# Appendix: Bound on the scatter of two-step capture times

**Conventions.** A hole trap in a gate oxide has a neutral state 1, a metastable positive state 2′ and a stable positive state 2. The transitions are

$$1 \;\underset{b}{\overset{a}{\rightleftharpoons}}\; 2' \;\overset{c}{\longrightarrow}\; 2 ,$$

where $a$ is the rate of $1\to2'$, $b$ that of $2'\to1$ and $c$ that of $2'\to2$. The process is Markovian, the rates are constant in time, $a,c>0$ and $b\ge 0$. The capture time $T_c$ runs from a start in state 1 to the first arrival in state 2, so what happens after that arrival does not enter. Angle brackets denote averages over captures. The mean is $m=\langle T_c\rangle$, the variance is $\sigma^2$, and the scatter is measured by the squared coefficient of variation $v=\sigma^2/m^2$. Two abbreviations are used throughout:

$$S=a+b+c,\qquad P=ac .$$

## A.1 Distribution of the capture time

**Problem.** Find the Laplace transform $\hat g(s)=\langle e^{-sT_c}\rangle$ of the capture-time density $g(t)$, and show that it depends on the three rates through $S$ and $P$ alone.

**Solution.** Let $p_1(t)$ and $p_{2'}(t)$ be the probabilities that the trap is in 1 or 2′ and has not yet reached 2. They obey

$$\dot p_1=-a\,p_1+b\,p_{2'},\qquad \dot p_{2'}=a\,p_1-(b+c)\,p_{2'},$$

with $p_1(0)=1$ and $p_{2'}(0)=0$. State 2 is entered from 2′ at rate $c$, hence $g(t)=c\,p_{2'}(t)$.

The Laplace transform turns the two equations into

$$(s+a)\,\hat p_1-b\,\hat p_{2'}=1,\qquad -a\,\hat p_1+(s+b+c)\,\hat p_{2'}=0 .$$

The second equation gives $\hat p_1=(s+b+c)\,\hat p_{2'}/a$. Inserted into the first, it yields

$$\hat p_{2'}=\frac{a}{(s+a)(s+b+c)-ab}.$$

In the denominator the terms $ab$ cancel, which leaves $s^2+(a+b+c)s+ac$. Multiplication by $c$ gives

$$\hat g(s)=\frac{P}{s^2+Ss+P}. \tag{A1}$$

The rates enter through $S$ and $P$ alone. At $s=0$ the transform equals 1, so the trap reaches state 2 with probability one, however large the finite return rate $b$ is.

## A.2 Mean, variance and scatter

**Problem.** Derive $m$, $\sigma^2$ and $v$ from (A1). Compare $v$ with the value for a defect that captures in a single step of rate $k$.

**Solution.** The logarithm of the transform generates the cumulants:

$$\ln\hat g(s)=-m s+\tfrac12\sigma^2s^2+O(s^3).$$

From (A1),

$$\ln\hat g(s)=-\ln\!\left(1+\frac{S}{P}s+\frac{1}{P}s^2\right)
=-\frac{S}{P}s-\frac{1}{P}s^2+\frac{S^2}{2P^2}s^2+O(s^3).$$

Comparison of the coefficients gives

$$m=\frac{S}{P}=\frac{a+b+c}{ac},\qquad \sigma^2=\frac{S^2-2P}{P^2}. \tag{A2}$$

Division of $\sigma^2$ by $m^2$ gives the scatter

$$v=1-\frac{2P}{S^2}=1-\frac{2ac}{(a+b+c)^2}. \tag{A3}$$

A single step of rate $k$ has the density $k e^{-kt}$, with mean $1/k$ and variance $1/k^2$. Its scatter is therefore $v=1$ for every $k$. Since $P>0$, the two-step value (A3) is smaller than this.

## A.3 The bound and the cases that reach it

**Problem.** Show that $\tfrac12\le v<1$. Find all rates for which the lower bound is reached, give the density there, and show that the upper bound is approached in two different ways.

**Solution.** Subtract one half from (A3):

$$v-\frac12=\frac{S^2-4P}{2S^2}.$$

The numerator follows from expanding the square:

$$S^2-4P=(a+b+c)^2-4ac=(a-c)^2+b^2+2b(a+c). \tag{A4}$$

With $a,c>0$ and $b\ge0$ each of the three terms is non-negative, so $v\ge\tfrac12$. Equality requires that all three vanish, which means $b=0$ and $a=c$. Together with $P>0$ this proves

$$\frac12\le 1-\frac{2ac}{(a+b+c)^2}<1 . \tag{A5}$$

*Lower bound.* For $b=0$ and $a=c$, equation (A1) becomes $\hat g=a^2/(s+a)^2$, whose inverse transform is

$$g(t)=a^2\,t\,e^{-at}.$$

Its first two moments are $2/a$ and $6/a^2$. The variance is $2/a^2$, and $v=\tfrac12$ as required. Two equal waiting times in sequence, with no return, give the smallest scatter. If $b>0$, the inequality is strict.

*Upper bound.* Measure time in units of the mean by setting $s=\lambda/m=\lambda P/S$. Then

$$\left\langle e^{-\lambda T_c/m}\right\rangle=\frac{1}{1+\lambda+q\lambda^2},\qquad q=\frac{P}{S^2}=\frac{1-v}{2}. \tag{A6}$$

For $q\to0$ this tends to $1/(1+\lambda)$, the transform of an exponential density with unit mean. There are two ways to make $q$ small:

- One forward step is much faster than the other. With $b=0$ and $a$ fixed, $q=ac/(a+c)^2\to0$ as $c\to\infty$.
- Returns dominate. With $a$ and $c$ fixed, $q\to0$ as $b\to\infty$.

In the second case the trap passes through 2′ many times before it is captured, yet the scaled distribution tends to that of a single step. A scatter close to 1 therefore does not prove that the defect has no intermediate state. Conversely, within the class of single-step and two-step defects with constant rates, a true value $v<1$ excludes the single step.

## A.4 What the capture times reveal about the rates

**Problem.** Suppose that $m$ and $v$ are known, with $\tfrac12\le v<1$. Determine all rates $(a,b,c)$ compatible with them. Which further datum does the condition $a=c$ supply?

**Solution.** From (A2), $S=mP$. Inserted into $1-v=2P/S^2$, this gives

$$P=\frac{2}{m^2(1-v)},\qquad S=\frac{2}{m(1-v)}. \tag{A7}$$

Two data fix two combinations of three rates. If $a$ is chosen as the free parameter, then

$$c=\frac{P}{a},\qquad b=S-a-\frac{P}{a}.$$

The condition $b\ge0$ is equivalent to $a^2-Sa+P\le0$. Hence $a$ lies between the two roots

$$r_\pm=\frac{S\pm\sqrt{S^2-4P}}{2},\qquad r_-\le a\le r_+ . \tag{A8}$$

By (A4) the roots are real, and they are positive because their sum $S$ and product $P$ are positive. They also factorise the transform:

$$\hat g(s)=\frac{r_+}{s+r_+}\,\frac{r_-}{s+r_-}.$$

The capture time is thus distributed as the sum of two independent exponential times with rates $r_+$ and $r_-$. For $r_+>r_-$ the density is

$$g(t)=\frac{P}{r_+-r_-}\left(e^{-r_-t}-e^{-r_+t}\right). \tag{A9}$$

All members of the family (A8) share this density. For $v>\tfrac12$, even a complete record of capture times at one bias therefore leaves the return rate $b$ undetermined. At the ends of the interval $b=0$, and the two forward rates are $r_-$ and $r_+$ in one order or the other.

Between the ends, the inequality $a+P/a\ge2\sqrt P$ bounds the return rate:

$$0\le b\le S-2\sqrt P .$$

The upper limit is reached at $a=\sqrt P$, that is, at $a=c$. The condition $a=c$ thus selects one member of the family, the one with the largest return rate. Its ratio of return to forward rate follows from (A7):

$$\frac{b}{c}=\frac{S}{\sqrt P}-2=\sqrt{\frac{2}{1-v}}-2 . \tag{A10}$$

At $v=\tfrac12$ the ratio is zero, in accordance with the equality case of A.3.

## A.5 Scatter as a function of the oxide field

**Problem.** Let the trap sit at a distance $x$ from the channel of a p-channel transistor. The oxide field $F$ is counted positive when it points from the channel to the gate. Find the field $F_*$ at which $a=c$, the scatter there, and the field $F_m$ of least scatter.

**Solution.** A hole moved from the channel to the trap lowers its electrostatic energy by $q_e xF$, where $q_e$ is the elementary charge. Define

$$u=\frac{q_e xF}{k_BT}.$$

Let the channel be a hole reservoir at temperature $T$ with a fixed hole occupation. Detailed balance between 1 and 2′ then requires $a/b\propto e^{u}$. The model divides this factor equally between the two directions and takes the relaxation $2'\to2$, which leaves the charge state unchanged, as independent of the field:

$$a=a_0e^{u/2},\qquad b=b_0e^{-u/2},\qquad c=\text{const}. \tag{A11}$$

*Field of equal forward rates.* For $c>a_0$, the condition $a=c$ gives

$$F_*=\frac{2k_BT}{q_ex}\ln\frac{c}{a_0}. \tag{A12}$$

The product $ab=a_0b_0$ does not depend on the field. At $F_*$ the return rate is therefore $b_*=a_0b_0/c$. With $\rho=b_*/c=a_0b_0/c^2$, equations (A2) and (A3) become

$$m_*=\frac{2+\rho}{c},\qquad v_*=1-\frac{2}{(2+\rho)^2}. \tag{A13}$$

For $b_0>0$ this lies above $\tfrac12$: equal forward rates alone do not reach the bound.

*Field of least scatter.* From (A11), $da/du=a/2$ and $db/du=-b/2$. Differentiation of (A3) gives

$$\frac{dv}{du}=-\frac{ac\,(c-a+3b)}{S^3}. \tag{A14}$$

As $u$ rises, $a$ grows and $b$ falls, so the bracket decreases steadily from positive to negative values. It has one zero, and $v$ has its minimum there. At the zero, $a=c+3b$. With $b=a_0b_0/a$ this becomes $a^2-ca-3\rho c^2=0$, whose positive root is

$$a_m=\frac{c}{2}\left(1+\sqrt{1+12\rho}\right),\qquad F_m=\frac{2k_BT}{q_ex}\ln\frac{a_m}{a_0}. \tag{A15}$$

For $\rho>0$, $a_m>c$ and hence $F_m>F_*$. Between $F_*$ and $F_m$ a higher field still reduces the scatter, because the bracket in (A14) is positive there. Insertion of $b=(a_m-c)/3$ into (A3) gives the minimum along the field axis:

$$v_m=1-\frac{9\,a_mc}{2(2a_m+c)^2}. \tag{A16}$$

## A.6 A SiON hole trap at the field where $a$ equals $c$

**Problem.** A model hole trap in a SiON gate oxide is held at 400 K. Its assumed parameters are a depth $x$ of 1 nm, zero-field rates $a_0$ of 0.01 s⁻¹ and $b_0$ of 5000 s⁻¹, and a relaxation rate $c$ of 10 s⁻¹. Find the field at which $a=c$ and the mean and scatter of the capture times there. Compare the scatter with the bound and with its least value along the field axis. How many independent captures are needed for a relative standard error of the mean of at most 5 percent?

**Solution.** Equation (A12) gives a field $F_*$ of 0.476 V/nm. The return rate at this field is $b_*=a_0b_0/c$, or 5 s⁻¹, and the ratio $\rho$ is 0.500. From (A13) the mean capture time is 0.250 s and

$$v_*=1-\frac{2}{(2+\rho)^2}$$

has the value 0.680. The coefficient of variation itself, $\sqrt{v_*}$, is 0.825. The model trap thus stays below the single-step value 1 and exceeds the bound $\tfrac12$ by 0.180. This excess is due entirely to the return $2'\to1$, because the term $(a-c)^2$ in (A4) vanishes at $F_*$.

The plot below shows the scatter $v$ against the oxide field for the model trap and for the same trap without return, $b_0=0$, with $T$ = 400 K, $x$ = 1 nm, $a_0$ = 0.01 s⁻¹ and $c$ = 10 s⁻¹ held fixed. Without return the curve touches the bound $\tfrac12$ at $F_*$. With return it stays above the bound at every field, and its minimum lies at the higher field $F_m$.

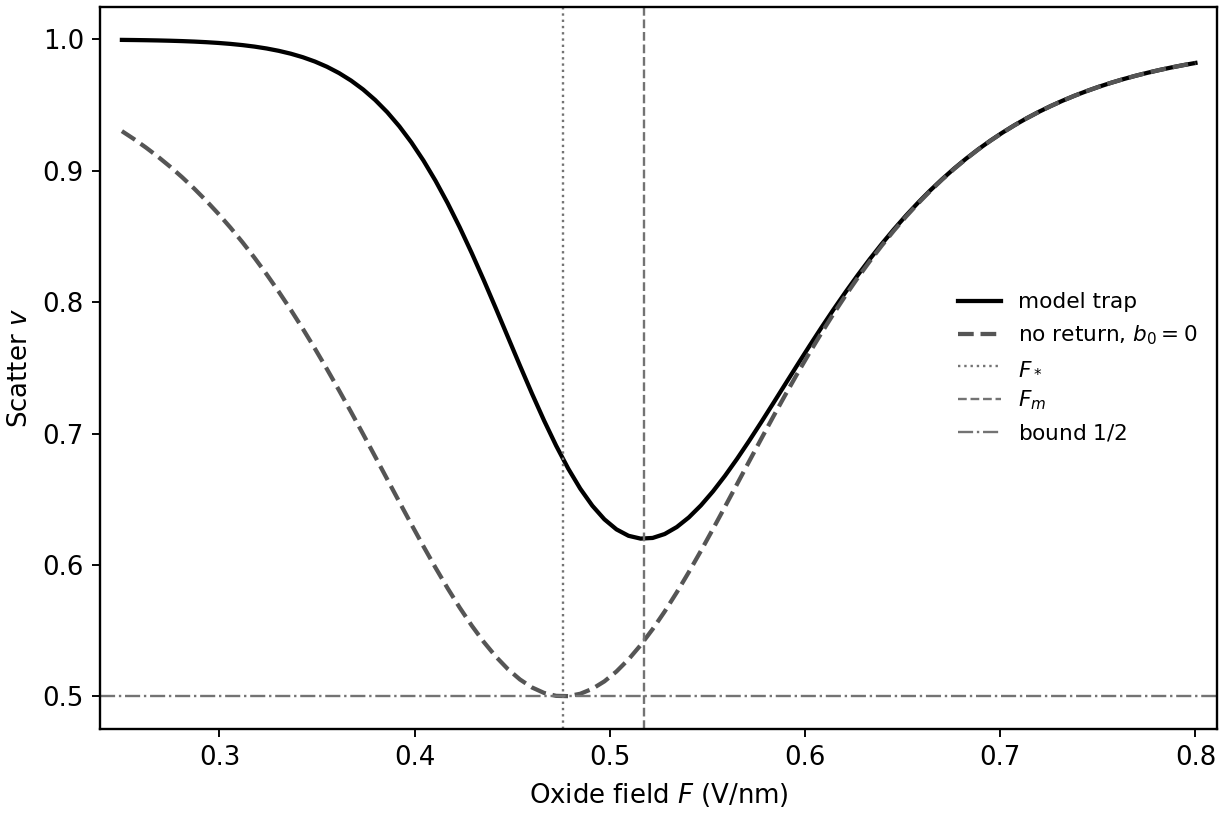

The two scatter values of the model along the field axis, with (A15) and (A16) for the second row, are:

| Condition | $F$ (V/nm) | $a$ (s⁻¹) | $b$ (s⁻¹) | $v$ |
|---|---|---|---|---|
| $a=c$ | 0.476 | 10 | 5 | 0.680 |
| least scatter | 0.518 | 18.2 | 2.74 | 0.620 |

The capture times at $F_*$ taken alone would admit any $a$ between $r_-$ and $r_+$. By (A8) these limits are 5 s⁻¹ and 20 s⁻¹. The knowledge that $a=c$ removes this freedom, and (A10) then returns the ratio $\rho$ from $v_*$.

For $n$ independent captures, each started in state 1 at the same field, the variance of the sample mean is $\sigma^2/n$. Its relative standard error is $\sqrt{v/n}$. A relative error of at most $\varepsilon$ therefore requires

$$n\ge\frac{v}{\varepsilon^2}.$$

At $F_*$ the right-hand side is 272. For a single-step defect it is 400. At equal precision the two required numbers stand in the ratio $v_*:1$, and by (A5) no two-step defect of this kind can bring that ratio below $\tfrac12$.